# Electron–hole potential with recoil-correlated phonon clouds

I want the effective potential between an electron and a hole that each carry a cloud of longitudinal optical (LO) phonons, when the recoil of the pair is kept. My route is variational: I give the pair a product of an orbital and a coherent phonon state, and I read off the potential that acts on the orbital.

## Premises and conventions

- The bands are isotropic and parabolic, with masses $m_e$ and $m_h$. I write $M=m_e+m_h$, $\mu=m_em_h/M$, $\eta_e=m_e/M$ and $\eta_h=m_h/M$.
- There is one dispersionless LO branch of angular frequency $\omega$, coupled by the Fröhlich interaction without a wave-vector cutoff. Electron–hole exchange is left out of the Hamiltonian.
- The high-frequency and static relative permittivities are $\varepsilon_\infty$ and $\varepsilon_s>\varepsilon_\infty$, and
$$\frac1{\varepsilon^*}=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}>0 .$$
- Energies are counted from the band gap, without the phonon zero-point energy. The total momentum of the pair and its phonons is zero. Units are SI and $e>0$.

The Hamiltonian is
$$H=\frac{p_e^2}{2m_e}+\frac{p_h^2}{2m_h}-\frac{e^2}{4\pi\varepsilon_0\varepsilon_\infty r}+\sum_k\hbar\omega\,a_k^\dagger a_k+\sum_k\left[V_ka_k\left(e^{ik\cdot r_e}-e^{ik\cdot r_h}\right)+\text{h.c.}\right],$$
$$|V_k|^2=\frac{\hbar\omega\,e^2}{2\varepsilon_0\varepsilon^*\Omega k^2},$$
where $\Omega$ is the crystal volume and $r=r_e-r_h$. The minus sign in the coupling expresses the opposite charges.

## Removing the centre of mass

With $R=\eta_er_e+\eta_hr_h$ I have $r_e=R+\eta_hr$ and $r_h=R-\eta_er$. The kinetic energy becomes $P^2/2M+p^2/2\mu$.

I transform with $U=\exp(-iR\cdot\sum_kk\,a_k^\dagger a_k)$. It gives
$$U^\dagger a_kU=a_ke^{-ik\cdot R},\qquad U^\dagger PU=P-\sum_k\hbar k\,a_k^\dagger a_k .$$
The first relation cancels the factor $e^{ik\cdot R}$ in the coupling, so $R$ disappears from the Hamiltonian. The transformed $P$ is then the conserved total momentum, which I set to zero:
$$\tilde H=\frac{p^2}{2\mu}+\frac{\left(\sum_k\hbar k\,a_k^\dagger a_k\right)^2}{2M}-\frac{e^2}{4\pi\varepsilon_0\varepsilon_\infty r}+\sum_k\hbar\omega\,a_k^\dagger a_k+\sum_k\left[V_k\rho_ka_k+\text{h.c.}\right],$$
$$\rho_k(r)=e^{i\eta_hk\cdot r}-e^{-i\eta_ek\cdot r}.$$

## The cloud of one carrier

For a single electron at total momentum zero, the same transformation leaves the recoil energy $(\sum_k\hbar k\,a_k^\dagger a_k)^2/2m_e$. I take a coherent state with amplitudes $-F_k$, where $|F_k|$ is even in $k$. Its energy is
$$\sum_k\left[\left(\hbar\omega+\frac{\hbar^2k^2}{2m_e}\right)|F_k|^2-2\,\mathrm{Re}(V_kF_k)\right].$$
The recoil square contributes $(\sum_k\hbar k|F_k|^2)^2+\sum_k\hbar^2k^2|F_k|^2$ before division by $2m_e$, and its first part vanishes by the evenness. Minimising each term gives $F_k=V_k^*f_e$. For both carriers I define
$$f_i=\frac1{\hbar\omega+\hbar^2k^2/2m_i}=\frac1{\hbar\omega}\,\frac1{1+k^2l_i^2},\qquad l_i=\sqrt{\frac{\hbar}{2m_i\omega}} ,\qquad i=e,h.$$
The length $l_i$ is the polaron radius in this convention.

## Trial state of the pair

I centre each single-carrier cloud on its own carrier and give the two clouds opposite signs:
$$F_k(r)=V_k^*\left[f_ee^{-i\eta_hk\cdot r}-f_he^{i\eta_ek\cdot r}\right].$$
The trial state is $\varphi(r)\,|z(r)\rangle$, where $|z\rangle$ is the normalised coherent state with $a_k|z\rangle=z_k|z\rangle$ and $z_k=-F_k(r)$. By the Rayleigh–Ritz principle, its energy is an upper bound to the lowest energy of $\tilde H$.

The relative momentum differentiates the cloud as well as the orbital. Writing $|z\rangle=D|0\rangle$ with the displacement operator $D$, I find
$$\nabla\left(\varphi|z\rangle\right)=D\left[(\nabla\varphi+iA\varphi)|0\rangle+\varphi\sum_k\nabla z_k\,a_k^\dagger|0\rangle\right],\qquad A=\sum_k\mathrm{Im}(z_k^*\nabla z_k).$$
Inserting the cloud gives
$$\mathrm{Im}(F_k^*\nabla F_k)=-k|V_k|^2\left[\eta_hf_e^2-\eta_ef_h^2+(\eta_e-\eta_h)f_ef_h\cos k\cdot r\right].$$
This is odd in $k$, so $A=0$. The vacuum and one-phonon parts are orthogonal, and the kinetic energy is therefore
$$\frac{\hbar^2}{2\mu}\int d^3r\left[|\nabla\varphi|^2+|\varphi|^2\sum_k|\nabla F_k|^2\right].$$
The second term is the recoil cost of a cloud that changes with the separation.

The centre-of-mass recoil gives $\sum_k\hbar^2k^2|F_k|^2/2M$. The accompanying square $(\sum_k\hbar k|F_k|^2)^2$ vanishes because
$$|F_k|^2=|V_k|^2\left[f_e^2+f_h^2-2f_ef_h\cos k\cdot r\right]$$
is even in $k$.

## Phonon energy at fixed separation

The orbital thus feels, besides the bare Coulomb term, the energy
$$W(r)=\sum_k\left[\frac{\hbar^2}{2\mu}|\nabla F_k|^2+\left(\hbar\omega+\frac{\hbar^2k^2}{2M}\right)|F_k|^2-2\,\mathrm{Re}(V_k\rho_kF_k)\right].$$
Two products are still needed:
$$|\nabla F_k|^2=|V_k|^2k^2\left[\eta_h^2f_e^2+\eta_e^2f_h^2+2\eta_e\eta_hf_ef_h\cos k\cdot r\right],$$
$$\mathrm{Re}(V_k\rho_kF_k)=|V_k|^2(f_e+f_h)(1-\cos k\cdot r).$$

I collect the terms of $W$, leaving out the common factor $|V_k|^2$.

**Terms in $f_e^2$.** Since $\eta_h^2/\mu+1/M=(m_h/m_e+1)/M=1/m_e$, the coefficient is $\hbar\omega+\hbar^2k^2/2m_e=1/f_e$. The term equals $f_e$. Exchanging the carriers gives $f_h$ from the terms in $f_h^2$.

**Terms in $f_ef_h$.** Since $\eta_e\eta_h/\mu=1/M$, the two recoil contributions cancel:
$$2f_ef_h\cos k\cdot r\left[\frac{\hbar^2k^2}{2M}-\hbar\omega-\frac{\hbar^2k^2}{2M}\right]=-2\hbar\omega f_ef_h\cos k\cdot r .$$

**Linear terms.** These are $-2(f_e+f_h)(1-\cos k\cdot r)$.

The sum is
$$W(r)=-\sum_k|V_k|^2(f_e+f_h)+2\sum_k|V_k|^2\cos(k\cdot r)\left[f_e+f_h-\hbar\omega f_ef_h\right].$$

The first part does not depend on $r$. With $\sum_k\to\Omega\int d^3k/(2\pi)^3$ and $\int_0^\infty dk/(1+k^2l^2)=\pi/2l$, it equals
$$-(\alpha_e+\alpha_h)\hbar\omega,\qquad \alpha_i\hbar\omega=\frac{e^2}{8\pi\varepsilon_0\varepsilon^*l_i}.$$
This is the sum of the two single-carrier energies in the same approximation. I take it as the threshold from which binding is counted.

## From the sum to the potential

Let $g_i=\hbar\omega f_i=1/(1+k^2l_i^2)$. For $m_e\ne m_h$, partial fractions give
$$g_eg_h=\frac{l_e^2g_e-l_h^2g_h}{l_e^2-l_h^2}=\frac{m_hg_e-m_eg_h}{m_h-m_e},$$
where the second step uses $l_i^2\propto1/m_i$. Hence
$$g_e+g_h-g_eg_h=\frac{m_hg_h-m_eg_e}{m_h-m_e}.$$

For the Fourier integral I split
$$\frac1{k^2(1+k^2l^2)}=\frac1{k^2}-\frac1{k^2+l^{-2}} .$$
The Coulomb and Yukawa transforms then give
$$\int\frac{d^3k}{(2\pi)^3}\frac{\cos k\cdot r}{k^2(1+k^2l^2)}=\frac{1-e^{-r/l}}{4\pi r}.$$
The prefactor is $2|V_k|^2\Omega/\hbar\omega=e^2/(\varepsilon_0\varepsilon^*k^2)$. The part of $W$ that depends on $r$ is therefore
$$\frac{e^2}{4\pi\varepsilon_0\varepsilon^*r}\left[1-G(r)\right],\qquad G(r)=\frac{m_he^{-r/l_h}-m_ee^{-r/l_e}}{m_h-m_e}.$$
Adding the bare attraction and using $1/\varepsilon_\infty-1/\varepsilon^*=1/\varepsilon_s$, I obtain the Pollmann–Büttner potential in its simple form:
$$\boxed{V(r)=-\frac{e^2}{4\pi\varepsilon_0r}\left[\frac1{\varepsilon_s}+\frac1{\varepsilon^*}\,\frac{m_he^{-r/l_h}-m_ee^{-r/l_e}}{m_h-m_e}\right]}$$

As $r\to0$, $G\to1$ and the screening is that of $\varepsilon_\infty$. As $r\to\infty$, $G\to0$ and the screening is that of $\varepsilon_s$.

## Equal masses

When $m_h\to m_e=m$, the quotient $G$ becomes a derivative with respect to mass. With $1/l=\sqrt{2m\omega/\hbar}$ I have $d(1/l)/dm=1/(2ml)$, and so
$$G(r)\to\frac{d}{dm}\left(m\,e^{-r/l}\right)=e^{-r/l}\left(1-\frac r{2l}\right).$$
This factor changes sign at $r=2l$. Beyond that separation the attraction is weaker than the statically screened Coulomb attraction.

## Comparison with Haken's potential

Haken's potential has the same form, with $G$ replaced by $G_H=\tfrac12(e^{-r/l_e}+e^{-r/l_h})$. I use it with the same reduced mass and threshold. Subtraction gives
$$V-V_H=\frac{e^2}{4\pi\varepsilon_0\varepsilon^*r}\,\frac{m_e+m_h}{2(m_h-m_e)}\left(e^{-r/l_e}-e^{-r/l_h}\right).$$
If $m_h>m_e$, then $l_e>l_h$ and both mass-dependent factors are positive. If $m_h<m_e$, both are negative. For equal masses the difference is $e^2e^{-r/l}/(8\pi\varepsilon_0\varepsilon^*l)$. In every case $V>V_H$ at finite $r>0$.

Let $\varphi_0$ be the normalised ground state in $V$. Its energy expectation in $V_H$ lies below its energy in $V$, and the ground-state energy in $V_H$ is no higher than that expectation. The Pollmann–Büttner potential therefore binds less than Haken's.

## Binding from a 1s orbital

I take $\varphi=e^{-r/a}/\sqrt{\pi a^3}$. Its kinetic energy is $\hbar^2/2\mu a^2$, and
$$\left\langle\frac1r\right\rangle=\frac1a,\qquad\left\langle\frac{e^{-r/l}}r\right\rangle=\frac4{a^3}\int_0^\infty r\,e^{-2r/a-r/l}\,dr=\frac1a\left(1+\frac a{2l}\right)^{-2}.$$
Relative to the threshold, the energy is
$$E(a)=\frac{\hbar^2}{2\mu a^2}-\frac{e^2}{4\pi\varepsilon_0a}\left[\frac1{\varepsilon_s}+\frac1{\varepsilon^*}\,\frac{m_h(1+a/2l_h)^{-2}-m_e(1+a/2l_e)^{-2}}{m_h-m_e}\right].$$
For equal masses I also need $\langle e^{-r/l}\rangle=(1+a/2l)^{-3}$. The quotient then becomes
$$\left(1+\frac a{2l}\right)^{-2}-\frac a{2l}\left(1+\frac a{2l}\right)^{-3}=\left(1+\frac a{2l}\right)^{-3}.$$
In Haken's potential the quotient is replaced by the mean of $(1+a/2l_e)^{-2}$ and $(1+a/2l_h)^{-2}$, which for equal masses is $(1+a/2l)^{-2}$. For equal masses the power is thus three in the Pollmann–Büttner potential and two in Haken's.

## Numerical illustration: nearly equal masses

I take a model polar semiconductor whose parameters are all assumed: $m_e=$ 0.20 $m_0$ and $m_h=$ 0.22 $m_0$, with $m_0$ the free-electron mass, $\hbar\omega=$ 20 meV, $\varepsilon_\infty=$ 5 and $\varepsilon_s=$ 20.

The polaron radii are $l_e=$ 3.09 nm and $l_h=$ 2.94 nm, and the reduced mass is 0.105 $m_0$. Minimising the 1s energy over $a$ gives:

| Potential | Optimal $a$ (nm) | 1s binding energy (meV) |
|---|---:|---:|
| Pollmann–Büttner | 4.33 | 7.06 |
| Haken | 3.18 | 15.8 |
| Coulomb, screened by $\varepsilon_s$ | 10.1 | 3.56 |

As a check on the equal-mass form, I set $m$ to the mean of the two masses in $l$ and keep $\mu$ as it is. The minimum then gives a binding energy of 7.05 meV, which agrees with the first row to within one per cent.

For this model, the 1s binding energy in the Pollmann–Büttner potential is 0.447 times the value in Haken's potential.

The plot below shows the effective inverse permittivity $-4\pi\varepsilon_0rV/e^2$ in both potentials against the separation, with the masses, phonon energy and permittivities of this model held fixed. Both curves start at $1/\varepsilon_\infty$ and tend to $1/\varepsilon_s$, but the Pollmann–Büttner curve falls faster and lies below Haken's at every finite $r>0$. It crosses $1/\varepsilon_s$ at $r=$ 6.03 nm and then approaches it from below, whereas Haken's curve stays above it.

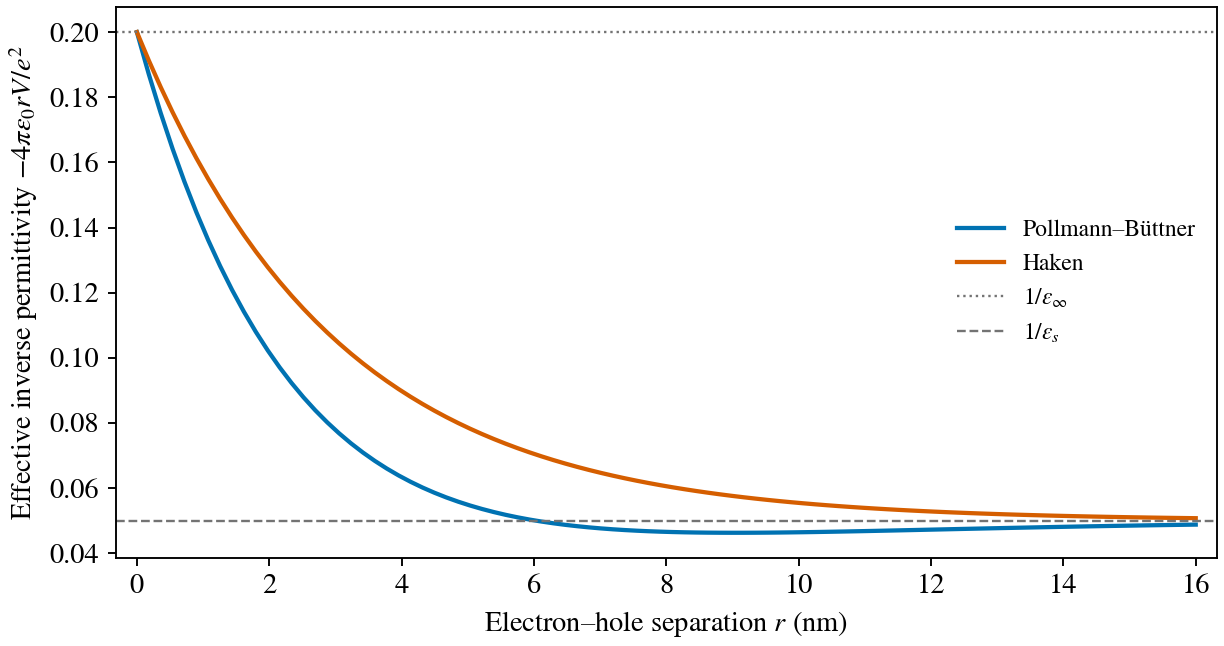

